Dear colleague,

The space charge of your $n$-type sensor changes sign at a fluence fixed by three parameters, once we adopt the following model. Let $\Phi$ be the neutron fluence, uniform through the thickness $d$, and let $N_0$ be the uniform initial donor concentration. Donors are made neutral with a cross-section $c$, so that $\mathrm{d}N_D/\mathrm{d}\Phi=-cN_D$. Acceptors are created at the rate $\mathrm{d}N_A/\mathrm{d}\Phi=g$, starting from $N_A=0$. The positive constants $c$ and $g$ refer to your reactor spectrum and to the same measure of fluence. Nothing anneals, and the charge of the depleted bulk is that of the surviving donors and the acceptors, all ionised. Under these premises the space charge density, in units of the elementary charge $q$, is
\begin{equation}
N_{\mathrm{eff}}(\Phi)=N_0\,\mathrm{e}^{-c\Phi}-g\Phi .
\label{eq:neff}
\end{equation}
It falls monotonically from $N_0$ to $-\infty$, so it has a single zero, the inversion fluence $\Phi_{\mathrm{inv}}$.

Equation~\eqref{eq:neff} keeps its form when the units of concentration and fluence are changed independently. The four quantities $\Phi_{\mathrm{inv}}$, $N_0$, $c$ and $g$ therefore form two dimensionless groups. Acceptors alone would compensate the donors at $\Phi_g=N_0/g$, and removal acts on the scale $\Phi_c=1/c$, so I choose
\begin{equation}
x=\frac{\Phi_g}{\Phi_c}=\frac{cN_0}{g},\qquad y=\frac{\Phi_{\mathrm{inv}}}{\Phi_g}.
\end{equation}
Thus $y$ is a function of $x$, and the thickness does not enter. With $w=c\Phi_{\mathrm{inv}}=xy$, the condition $N_{\mathrm{eff}}=0$ reads $w\,\mathrm{e}^{w}=x$. Its positive root defines the principal branch $W$ of the Lambert function:
\begin{equation}
\Phi_{\mathrm{inv}}=\frac{1}{c}\,W\!\left(\frac{cN_0}{g}\right).
\label{eq:inv}
\end{equation}
The same condition gives $y=\mathrm{e}^{-w}$, so $y$ is also the fraction of donors that survive to inversion.

Weak removal, $x\ll1$, is the regime of small $c$, small $N_0$ or large $g$. Insert $y=1+a_1x+a_2x^2+\dots$ into $y=\mathrm{e}^{-xy}$. The right side becomes $1-x+(\tfrac12-a_1)x^2+\dots$, whence $a_1=-1$, $a_2=\tfrac32$ and
\begin{equation}
\Phi_{\mathrm{inv}}=\frac{N_0}{g}\left[1-x+\frac32x^2+O(x^3)\right].
\end{equation}
The limit is $N_0/g$, and the leading correction lowers it by $cN_0^2/g^2$. If you instead linearise the exponential in Eq.~\eqref{eq:neff}, you obtain
\begin{equation}
\Phi_{\mathrm{lin}}=\frac{N_0}{g+cN_0},\qquad
\frac{\Phi_{\mathrm{inv}}}{\Phi_{\mathrm{lin}}}=(1+x)\,y=w+\mathrm{e}^{-w}=1+\frac{x^2}{2}+O(x^3).
\label{eq:lin}
\end{equation}
This form contains the first-order correction. Since $w+\mathrm{e}^{-w}$ increases from 1 for $w>0$, $\Phi_{\mathrm{lin}}$ is a lower bound whose relative error grows with $x$. Solving Eq.~\eqref{eq:lin} for a shortfall of $10$ per cent gives $x=0.853$.

Strong removal, $x\gg1$, is the regime of large $c$, large $N_0$ or small $g$. Put $L=\ln x$ and $\ell=\ln L$, so that $w=L-\ln w$. For $x>\mathrm{e}$ we have $w>1$, hence $w<L$, and hence $w>L-\ell$. Writing $w=L-\ell+\delta$, with $0<\delta<\ell$, gives $\delta=-\ln[1-(\ell-\delta)/L]$. Expansion of the logarithm yields
\begin{equation}
\Phi_{\mathrm{inv}}=\frac1c\left[L-\ell+\frac{\ell}{L}+O\!\left(\frac{\ell^2}{L^2}\right)\right].
\label{eq:log}
\end{equation}
I call this expression without its remainder $\Phi_{\mathrm{log}}$. As $N_0\to\infty$, a tenfold increase in doping adds a fluence that tends to $(\ln10)/c$. As $g\to0$, the inversion fluence diverges logarithmically, because removal without acceptors leaves $N_{\mathrm{eff}}$ positive at every finite fluence. As $c\to\infty$, it vanishes as $(\ln x)/c$.

The crossover follows from the local scaling exponents. Differentiating $\ln w+w=\ln x$ gives $\mathrm{d}\ln w/\mathrm{d}\ln x=1/(1+w)$, and with Eq.~\eqref{eq:inv}
\begin{equation}
\frac{\partial\ln\Phi_{\mathrm{inv}}}{\partial\ln N_0}
=-\frac{\partial\ln\Phi_{\mathrm{inv}}}{\partial\ln g}=\frac{1}{1+w},\qquad
\frac{\partial\ln\Phi_{\mathrm{inv}}}{\partial\ln c}=-\frac{w}{1+w}.
\label{eq:exp}
\end{equation}
The exponents of $(N_0,g,c)$ pass from $(1,-1,0)$ at weak removal to $(0,0,-1)$ at strong removal. I place the crossover where all three have magnitude $\tfrac12$, at $w=1$ or $x=\mathrm{e}$. The slope at inversion is
\begin{equation}
\left.\frac{\mathrm{d}N_{\mathrm{eff}}}{\mathrm{d}\Phi}\right|_{\Phi_{\mathrm{inv}}}
=-cN_0\,\mathrm{e}^{-w}-g=-g\,(1+w),
\label{eq:slope}
\end{equation}
so at the crossover removal and acceptor creation contribute equally to it.

The bend in the curve of $c\Phi_{\mathrm{inv}}=W(x)$ against $x$ shows how gradual the crossover is: on logarithmic axes its slope $1/(1+w)$ falls from 1 at weak removal, through $\tfrac12$ at $x=\mathrm{e}$, towards zero. The estimates $c\Phi_g=x$ and $c\Phi_{\mathrm{lin}}=x/(1+x)$, drawn with it, bound it from above and below and merge with it for $x\ll1$. At strong removal $\Phi_{\mathrm{lin}}$ saturates at $\Phi_c$, whereas $\Phi_{\mathrm{inv}}$ continues to grow logarithmically.

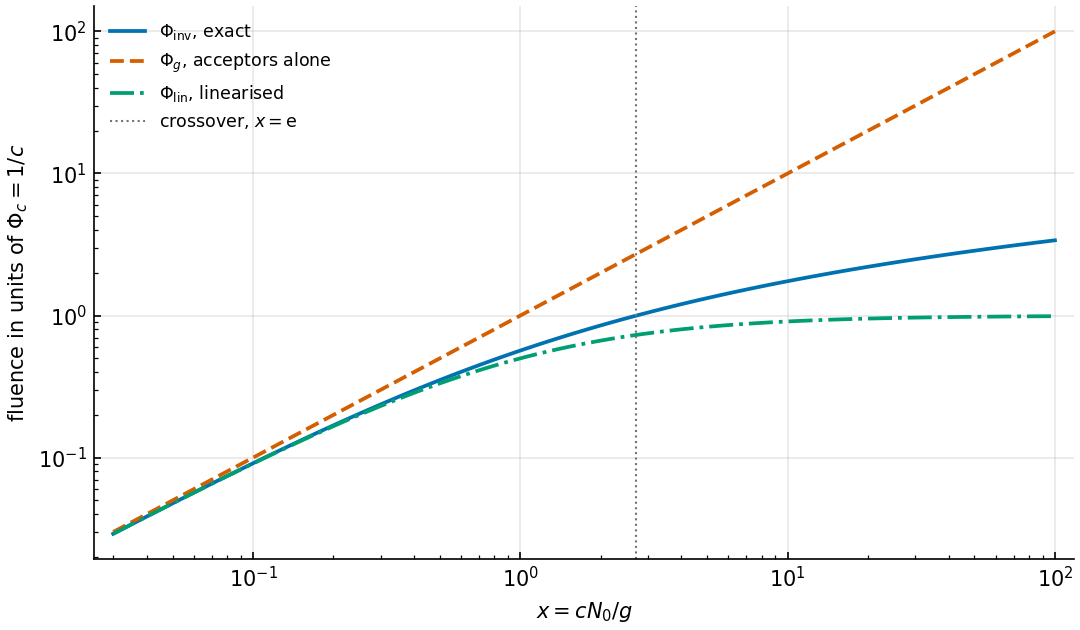

The thickness enters through the voltage. Take a planar diode of permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ in the depletion approximation, and let every voltage denote the total potential drop, built-in part included. At the onset of full depletion the field vanishes at one face and, by Poisson's equation, has magnitude $q|N_{\mathrm{eff}}|z/\varepsilon$ at distance $z$ from it. Integration across the sensor gives
\begin{equation}
V_{\mathrm{fd}}=K\,|N_{\mathrm{eff}}|,\qquad K=\frac{qd^2}{2\varepsilon}.
\end{equation}
By Eqs.~\eqref{eq:neff} and \eqref{eq:slope}, the slope of $V_{\mathrm{fd}}(\Phi)$ has magnitude $Kg(1+x)$ at the start and $Kg(1+w)$ on either side of inversion, and it tends to $Kg$ at large fluence.

A voltage $V_b$ depletes the inverted sensor up to the fluence $\Phi_b$ at which $N_{\mathrm{eff}}=-V_b/K$. With $b=cV_b/(Kg)$, this condition reads $(c\Phi_b-b)\,\mathrm{e}^{c\Phi_b-b}=x\,\mathrm{e}^{-b}$, so
\begin{equation}
c\Phi_b=b+W\!\left(x\,\mathrm{e}^{-b}\right)=
\begin{cases}
w+\dfrac{b}{1+w}+O(b^2), & b\to0,\\[2ex]
b+x\,\mathrm{e}^{-b}+O\!\left(x^2\mathrm{e}^{-2b}\right), & b\to\infty .
\end{cases}
\label{eq:bias}
\end{equation}
The first line uses the derivative of $W$ found above, and the second its small-argument expansion. Since $b\propto d^{-2}$, a thick sensor has $\Phi_b\to\Phi_{\mathrm{inv}}$, whereas a thin one has $\Phi_b\simeq V_b/(Kg)\propto d^{-2}$. These leading terms are equal at $b=w$, which defines the crossover thickness
\begin{equation}
d_\times=\sqrt{\frac{2\varepsilon V_b}{qg\,\Phi_{\mathrm{inv}}}} .
\end{equation}

For your sensor I take $d=300\,\mu\mathrm{m}$, a resistivity $\rho=4000\,\Omega\,\mathrm{cm}$ and the compiled value $\varepsilon_r=11.7$ for silicon (Ioffe Institute). I assume an electron mobility $\mu_n=1400\,\mathrm{cm^2/(V\,s)}$ and the damage constants $c=1.0 \times 10^{-13}\,\mathrm{cm^2}$ and $g=0.02\,\mathrm{cm^{-1}}$, so the numbers below belong to this model. With the initial conduction carried by one electron per donor, $N_0=1/(q\mu_n\rho)=1.11 \times 10^{12}\,\mathrm{cm^{-3}}$. The two scales are $\Phi_g=5.57 \times 10^{13}\,\mathrm{cm^{-2}}$ and $\Phi_c=1.00 \times 10^{13}\,\mathrm{cm^{-2}}$, which give
\begin{equation}
x=5.57,\qquad w=1.39,\qquad \Phi_{\mathrm{inv}}=1.39 \times 10^{13}\,\mathrm{cm^{-2}} .
\end{equation}
At inversion $24.9$ per cent of the donors survive. The exponents in Eq.~\eqref{eq:exp} are $0.419$ for $N_0$ and $-0.581$ for $c$.

At fixed $c$, $g$ and $\mu_n$ we have $x\propto1/\rho$, and the crossover lies at $\rho=8200\,\Omega\,\mathrm{cm}$, which puts your resistivity on the side of strong removal. There $\Phi_{\mathrm{lin}}$ is too low by $39$ per cent, and $\Phi_{\mathrm{log}}$ is too high by $7.4$ per cent. The table follows both forms across the crossover, with $\Phi_{\mathrm{log}}$ evaluated for $x>\mathrm{e}$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$\rho$ ($\Omega\,\mathrm{cm}$) & $x$ & $\Phi_{\mathrm{inv}}$ ($\mathrm{cm^{-2}}$) & $\Phi_{\mathrm{lin}}/\Phi_{\mathrm{inv}}$ & $\Phi_{\mathrm{log}}/\Phi_{\mathrm{inv}}$\\
\hline
$400$ & $55.7$ & $2.94 \times 10^{13}$ & $0.334$ & $1.01$\\
$4000$ & $5.57$ & $1.39 \times 10^{13}$ & $0.610$ & $1.07$\\
$20000$ & $1.11$ & $6.07 \times 10^{12}$ & $0.868$ & --\\
$100000$ & $0.223$ & $1.85 \times 10^{12}$ & $0.984$ & --\\
\hline
\end{tabular}
\end{center}

The model sensor starts at $V_{\mathrm{fd}}=77.6\,\mathrm{V}$. Its limiting slope is $Kg=1.39 \times 10^{-12}\,\mathrm{V\,cm^2}$, and the slopes at the start and at inversion are $6.57$ and $2.39$ times as steep. For $V_b=500\,\mathrm{V}$ the crossover thickness is $d_\times=1.53\,\mathrm{mm}$. Your thickness lies on the thin side, with $b=35.9$, and Eq.~\eqref{eq:bias} gives $\Phi_b=3.59 \times 10^{14}\,\mathrm{cm^{-2}}$.

Within the model, you can replace my assumed constants with values from a curve of $V_{\mathrm{fd}}$ against fluence. Its initial value gives $N_0$, its limiting slope gives $g$, and its zero gives $\Phi_{\mathrm{inv}}$. The relation $y=\mathrm{e}^{-w}$ then yields
\begin{equation}
c=\frac{1}{\Phi_{\mathrm{inv}}}\ln\frac{N_0}{g\,\Phi_{\mathrm{inv}}} .
\end{equation}
By Eq.~\eqref{eq:exp}, at fixed $N_0$ and $g$ a small relative error in $\Phi_{\mathrm{inv}}$ produces a relative error in $c$ that is $(1+w)/w$ times as large. This factor is $1.72$ for the numbers above and diverges as $1/x$ at weak removal, so a given relative precision in $\Phi_{\mathrm{inv}}$ determines $c$ more closely on your wafers of lower resistivity.